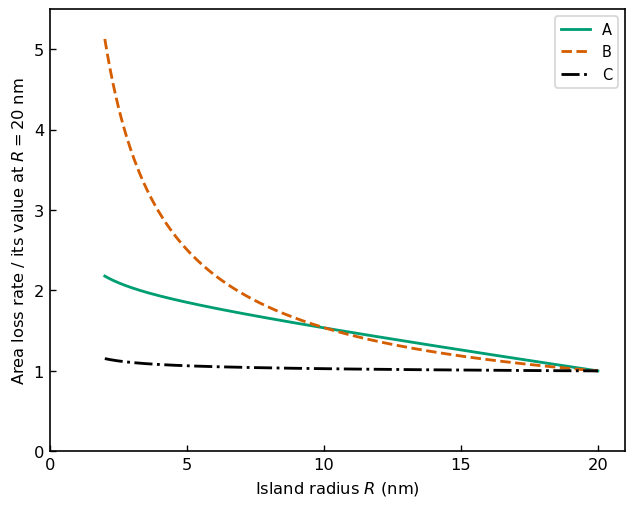

An island one atom high, of radius $R$ and area $S$, shrinks on a terrace whose adatom density is fixed at distance $L=200$ nm. Two explanations compete for a loss rate that rises as the island shrinks: slow attachment at the edge under a raised adatom density (A), or slow diffusion towards surroundings in equilibrium with a straight step (B). Which radii should be measured to separate them?

**Derivation.** Let $\rho_\infty$ be the straight-step density, $\rho_\infty e^{\ell/R}$ the density in equilibrium with the island, and $\rho_\infty(1+\ell/R_c)$ the density at $L$. Attachment (coefficient $k$) and steady diffusion (coefficient $D$) act as resistances in series, so with area $\Omega$ per atom

$$-\frac{dS}{dt}=2\pi\Omega k\rho_\infty\,\frac{R\left(e^{\ell/R}-1-\ell/R_c\right)}{1+(kR/D)\ln(L/R)} .$$

For $\ell\ll R$ the two limits are

$$\text{A: } -\dot S\propto 1-\frac{R}{R_c},\qquad \text{B: } -\dot S\propto\frac{1}{R\ln(L/R)}\quad(R_c\to\infty).$$

Define $Q$ as the rate at 5 nm divided by the rate at 10 nm. With $R_c=40$ nm for A,

$$Q_A=\frac{0.875}{0.75}=1.17,\qquad Q_B=\frac{10\ln 20}{5\ln 40}=1.62 .$$

A larger $R_c$ only brings $Q_A$ closer to 1.

**Test on the figure.** A and B cross almost exactly at 10 nm, so one height serves as the divisor for both. Divide each curve's height at 5 nm by it. Teal gives about 1.2, slightly above $Q_A$ because the full expression keeps the exponential and a small diffusion resistance. Orange should return $Q_B$ within reading error. Between 10 and 20 nm the curves stay so close that data there would hardly decide.

**Measurement plan.** First watch islands of 40 nm radius in the same surroundings. If on average they do not grow, $R_c$ is at least 40 nm, and A allows $Q$ no higher than about 1.2. If they grow, the density is raised and B, as posed, already fails.

Then time each small island through 11→9 nm and 5.5→4.5 nm. Random exchange of atoms sets the sample size. If a window removes $n$ atoms, the relative scatter of its duration is about $\sqrt{2/(n\delta)}$, where $\delta=\ell(1/R-1/R_c)$. For the model values $\Omega=0.08$ nm² and $\ell=0.464$ nm (no particular material), explanation A with $R_c=40$ nm gives:

| window centre | $n$ | $\delta$ | scatter |
|---|---|---|---|
| 10 nm | 1571 | 0.035 | 19% |
| 5 nm | 393 | 0.081 | 25% |

Together they blur $Q$ by about 31% per island, comparable to the difference sought. Twenty independent islands in equivalent surroundings reduce this to 7%, enough to separate 1.2 from 1.6.

If $Q$ comes out near 1.2, repeat with the surroundings held at the straight-step density: slow attachment then predicts the nearly level black curve.